\section*{Unequal gain in a ring laser with an S-bend}

An S-bend in a ring laser couples circulating mode $a_2$ into mode $a_1$ at rate $A>0$. A weak reverse coupling $\varepsilon\ge 0$ returns light from mode $a_1$ to mode $a_2$. With equal net gain in both directions, the eigenfrequencies split by $2\sqrt{A\varepsilon}$. What changes when the gains differ?

\subsection*{Where equal gain enters}

Let the amplitudes vary as $e^{-i\omega t}$, and let $g_1$ and $g_2$ be their net growth rates (gain minus loss), held fixed. Both modes share the real frequency $\omega_0$. All rates and splittings below are angular, in s$^{-1}$. The coupled equations are
\begin{equation}
i\frac{d}{dt}\begin{pmatrix}a_1\\a_2\end{pmatrix}
=\begin{pmatrix}\omega_0+ig_1 & A\\ \varepsilon & \omega_0+ig_2\end{pmatrix}
\begin{pmatrix}a_1\\a_2\end{pmatrix},
\end{equation}
and their eigenfrequencies obey
\begin{equation}
(\omega-\omega_0-ig_1)(\omega-\omega_0-ig_2)=A\varepsilon .
\end{equation}
If $g_1=g_2$, the left side is a perfect square, and its root gives the splitting $2\sqrt{A\varepsilon}$. This is the step that uses equal gain.

\subsection*{The first correction}

Now set $g=(g_1-g_2)/2$ and measure $\omega$ from the mean, $\lambda=\omega-\omega_0-i(g_1+g_2)/2$. Then
\begin{equation}
(\lambda-ig)(\lambda+ig)=A\varepsilon
\quad\Rightarrow\quad
\lambda_\pm=\pm\sqrt{A\varepsilon-g^2}.
\end{equation}
For $g^2<A\varepsilon$ the splitting is real, and expanding in $g$ gives
\begin{equation}
\Delta\omega=2\sqrt{A\varepsilon-g^2}
=2\sqrt{A\varepsilon}-\frac{g^2}{\sqrt{A\varepsilon}}+O(g^4).
\end{equation}
The relative correction is $-\frac12\,g^2/(A\varepsilon)$. It lowers the splitting whichever direction has more gain.

The exceptional point also moves, from $\varepsilon=0$ to
\begin{equation}
\varepsilon_{\mathrm{EP}}=\frac{g^2}{A},\qquad
\Delta\omega=2\sqrt{A(\varepsilon-\varepsilon_{\mathrm{EP}})}\quad(\varepsilon\ge\varepsilon_{\mathrm{EP}}).
\end{equation}
Below $\varepsilon_{\mathrm{EP}}$ the real frequencies coincide and the growth rates differ by
\begin{equation}
2\sqrt{g^2-A\varepsilon}=2|g|-\frac{A\varepsilon}{|g|}+O(\varepsilon^2).
\end{equation}
For $g\neq0$, the response to a reverse coupling near zero is therefore linear in $\varepsilon$ and appears in the growth rates.

\subsection*{Size in a hybrid ring laser}

Consider a model of an indium phosphide on silicon ring with assumed rates $A=$ 2 × 10¹⁰ s$^{-1}$ and $\varepsilon=$ 5 × 10⁷ s$^{-1}$. Let the round-trip average net power gains per length differ by an assumed $\delta G=$ 0.15 cm$^{-1}$, with an assumed group index $n_g=$ 3.5 for both directions. Power grows at twice the amplitude rate, so $2(g_1-g_2)=v_g\,\delta G$ with $v_g=c/n_g$, and
\begin{equation}
g=\frac{c\,\delta G}{4n_g}.
\end{equation}
This gives $g=$ 3.21 × 10⁸ s$^{-1}$ and the following results.

\begin{center}
\begin{tabular}{ll}
Quantity & Model value \\
\hline
Equal-gain splitting $2\sqrt{A\varepsilon}$ & 2.000 × 10⁹ s$^{-1}$ \\
Reduction $g^2/\sqrt{A\varepsilon}$ & 1.03 × 10⁸ s$^{-1}$ \\
Relative reduction $\frac12\,g^2/(A\varepsilon)$ & 5.16\,\% \\
Splitting with first correction & 1.897 × 10⁹ s$^{-1}$ \\
Splitting from the full root & 1.894 × 10⁹ s$^{-1}$ \\
Shifted exceptional point $\varepsilon_{\mathrm{EP}}$ & 5.16 × 10⁶ s$^{-1}$
\end{tabular}
\end{center}

The chosen $\varepsilon$ lies above $\varepsilon_{\mathrm{EP}}$, so the splitting is real.

The splitting falls ever more steeply as the gain difference grows, and the first correction, close to the full root at the model value $\delta G=$ 0.15 cm$^{-1}$, increasingly underestimates the fall beyond it. Both are plotted against $\delta G$ with $A=$ 2 × 10¹⁰ s$^{-1}$, $\varepsilon=$ 5 × 10⁷ s$^{-1}$ and $n_g=$ 3.5 held fixed; the horizontal line marks the equal-gain splitting.

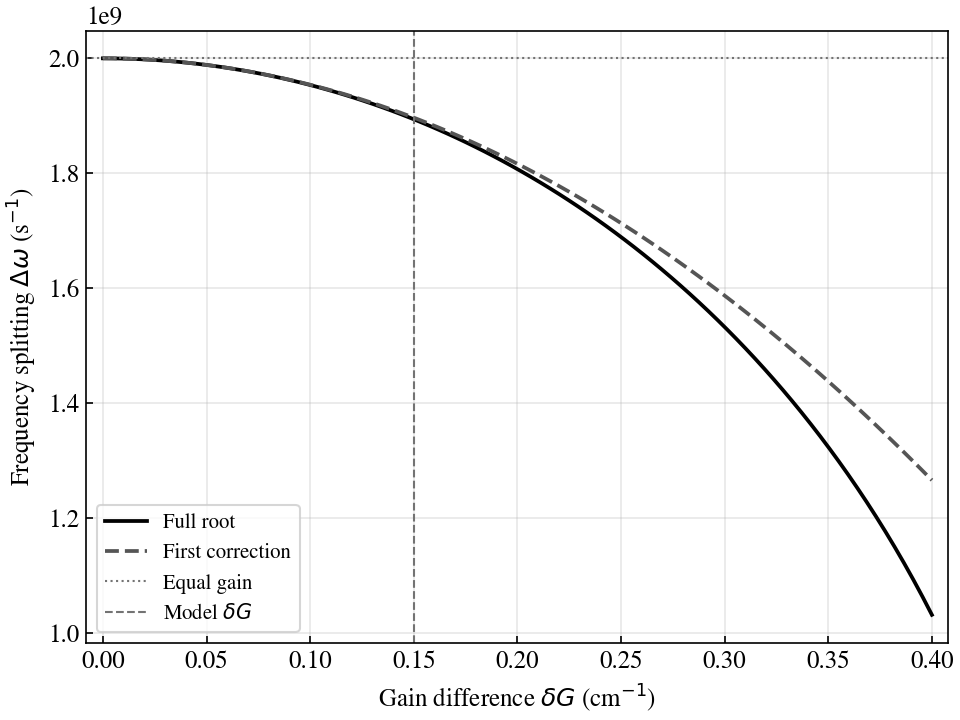

For a design budget, let $\eta$ be the allowed relative reduction. Solving $\frac12\,g^2/(A\varepsilon)=\eta$ for the gain difference gives
\begin{equation}
|\delta G|=\frac{4n_g}{c}\sqrt{2\eta A\varepsilon}.
\end{equation}
At $\eta=$ 1\,\%, the model ring tolerates $|\delta G|=$ 0.0660 cm$^{-1}$. This tolerance scales as $\sqrt{\varepsilon}$: a reverse coupling four times weaker requires the gains to match twice as closely.